\section*{How does spin-orbit scattering change the four-point polarisation in a tunnel junction?}

I want the spin polarisation of the CoFe electrode in an NbN/MgO/CoFe junction from four points of the Zeeman-split conductance. The formula I use assumes no spin-orbit mixing in the superconductor, but I want to allow for stronger spin-orbit scattering. Where does the assumption enter, and how far off is the polarisation without it?

\subsection*{Answer}

\textbf{The assumption makes one difference of densities of states vanish. Mixing makes it nonzero and multiplies the polarisation you read by a factor.}

\paragraph{Premises.} The film is a uniform $s$-wave superconductor in a parallel field $B$ that acts through the Zeeman energy $\pm\mu_B B$. Tunnelling conserves spin, with constant matrix elements, and $T\to0$. Bias is signed so that $E=eV$ with $e>0$, and $h=\mu_B B/e$. The spin called $\uparrow$ has its spectrum shifted up by $\mu_B B$ and carries the fraction $a$ of the normal-state conductance, so $P=2a-1$. With $n_\sigma$ normalised to 1 in the normal state,
\begin{equation}
G(V)=a\,n_\uparrow(eV)+(1-a)\,n_\downarrow(eV),\qquad n_\downarrow(E)=n_\uparrow(-E).
\end{equation}

\paragraph{Where it enters.} Let $s_1,s_2,s_3,s_4$ be $G$ at $v+h,\ v-h,\ -v+h,\ -v-h$. Define
\begin{equation}
\begin{aligned}
X&=n_\downarrow(ev+eh)-n_\uparrow(ev-eh),\\
Y&=n_\uparrow(ev+eh)-n_\downarrow(ev-eh).
\end{aligned}
\end{equation}
Then $s_4-s_2=aX+(1-a)Y$ and $s_1-s_3=aY+(1-a)X$, so
\begin{equation}
P_4\equiv\frac{(s_4-s_2)-(s_1-s_3)}{(s_4-s_2)+(s_1-s_3)}
=P\,\frac{X-Y}{X+Y}.
\end{equation}
Without mixing, $n_\uparrow(E)=n(E-\mu_BB)$ and $n_\downarrow(E)=n(E+\mu_BB)$. Both terms of $Y$ equal $n(ev)$, hence $Y=0$ and $P_4=P$ wherever $X\neq0$.

\paragraph{Restoring the mixing.} Treat isotropic spin-flip scattering off spin-orbit centres in the Born approximation, with $\Gamma=\hbar/(2\tau_{\rm sf})$ and $1/\tau_{\rm sf}$ the normal-state spin-flip rate. Time-reversal symmetry gives the normal and anomalous self-energies the same strength:
\begin{equation}
\tilde E_\uparrow=E-\mu_BB+\Gamma\frac{u_\downarrow}{R_\downarrow},\qquad
\tilde\Delta_\uparrow=\Delta+\frac{\Gamma}{R_\downarrow},\qquad
u_\sigma=\frac{\tilde E_\sigma}{\tilde\Delta_\sigma}.
\end{equation}
Here $R_\sigma=\sqrt{1-u_\sigma^2}$, continued to $-i\sqrt{u_\sigma^2-1}$ for $u_\sigma>1$, and $\Delta$ is the order parameter in the field with scattering present. With $b=\Gamma/\Delta$, $\eta=\mu_BB/\Delta$ and $x=E/\Delta$, dividing gives
\begin{equation}
u_\uparrow=x-\eta+b\,\frac{u_\downarrow-u_\uparrow}{R_\downarrow},\qquad
u_\downarrow=x+\eta+b\,\frac{u_\uparrow-u_\downarrow}{R_\uparrow},
\end{equation}
and $n_\sigma=\operatorname{Im}(u_\sigma/R_\sigma)$. Since $d(u/R)/du=R^{-3}$, a small shift $\delta u_\sigma$ changes the density by $\delta n_\sigma=\operatorname{Im}(\delta u_\sigma/R_\sigma^3)$.

Write $w=ev/\Delta$ and take $1<w<1+2\eta$ with $\eta<1$. At $E=ev-eh$ the unmixed values are $u_\downarrow=w$, above the edge, and $u_\uparrow=w-2\eta$, inside the gap. To first order,
\begin{equation}
\delta u_\downarrow=-\frac{2\eta b}{\sqrt{1-(w-2\eta)^2}},\qquad
\delta n_\downarrow=\frac{2\eta b}{(w^2-1)^{3/2}\sqrt{1-(w-2\eta)^2}}.
\end{equation}
Mixing draws $u_\downarrow$ towards the gap edge and raises $n_\downarrow$. At $E=ev+eh$ both spins lie above the edge. There $\delta u_\uparrow$ and $R_\uparrow^3$ are both imaginary, so $\delta n_\uparrow=0$ at this order. Thus $Y=-\delta n_\downarrow$.

The unmixed $X$ is $(w+2\eta)/\sqrt{(w+2\eta)^2-1}$. Expanding $(X-Y)/(X+Y)=1-2Y/X+\dots$ gives
\begin{equation}
\boxed{\frac{P_4}{P}=1+\frac{4\eta b\,\sqrt{(w+2\eta)^2-1}}{(w+2\eta)(w^2-1)^{3/2}\sqrt{1-(w-2\eta)^2}}+O(b^2)}
\end{equation}
In this bias window the uncorrected formula overestimates $|P|$ at first order.

\paragraph{Size for your junction.} I use a model with your layer sequence and assumed parameters: $\Delta=2.5$ meV, $b=0.05$ and $P=0.5$. At $B=10$ T, $\eta=0.232$. Reading at $w=1.3$ gives:

\begin{center}
\begin{tabular}{lcc}
 & $P_4/P-1$ & $P_4$\\ \hline
first order in $b$ & 12.2\% & 0.561\\
coupled equations solved numerically & 16.3\% & 0.581
\end{tabular}
\end{center}

The difference between the rows is the contribution of higher orders in $b$. A reading taken at $w=1.3$ on a junction with these values of $b$ and $\eta$ is corrected by dividing it by $P_4/P$ from the second row.

Compared with the first-order error, the numerical result at $w=1.3$ lies higher; the figure shows it as a point beside the first-order curve against $w$, with $b=0.05$ and $\eta=0.232$ held fixed. The first-order error has a minimum within the plotted range and rises towards both ends, so the correction depends on where the four points are read.

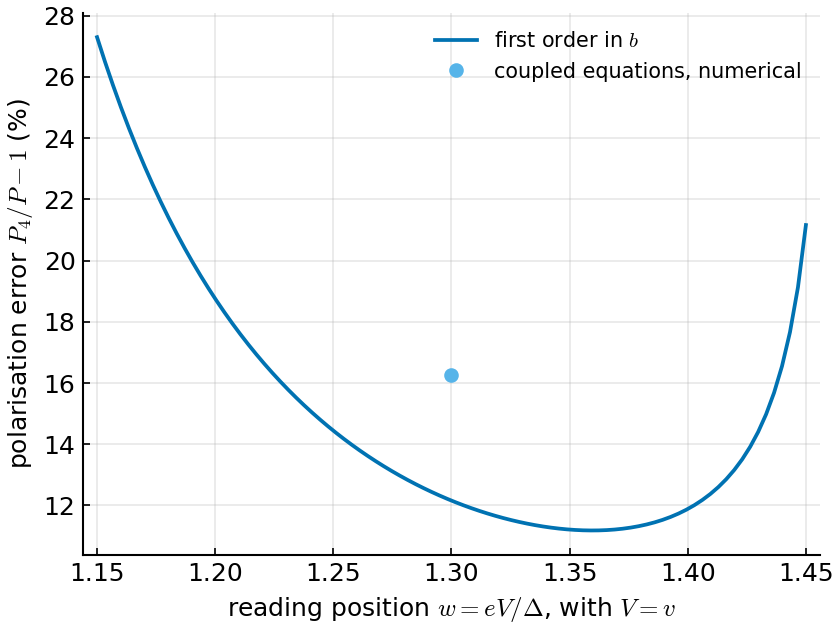

\paragraph{A better choice of $v$.} For $w>1+2\eta$ all four unmixed values of $u$ lie above the edge. Every first-order $\delta n_\sigma$ then vanishes, while $X=n(ev+2eh)-n(ev-2eh)$ stays nonzero because $n$ falls with energy above the edge. The error therefore starts at order $b^2$. At $w=1.8$ the coupled equations give $P_4/P-1=-0.444$\%, smaller in magnitude than at $w=1.3$.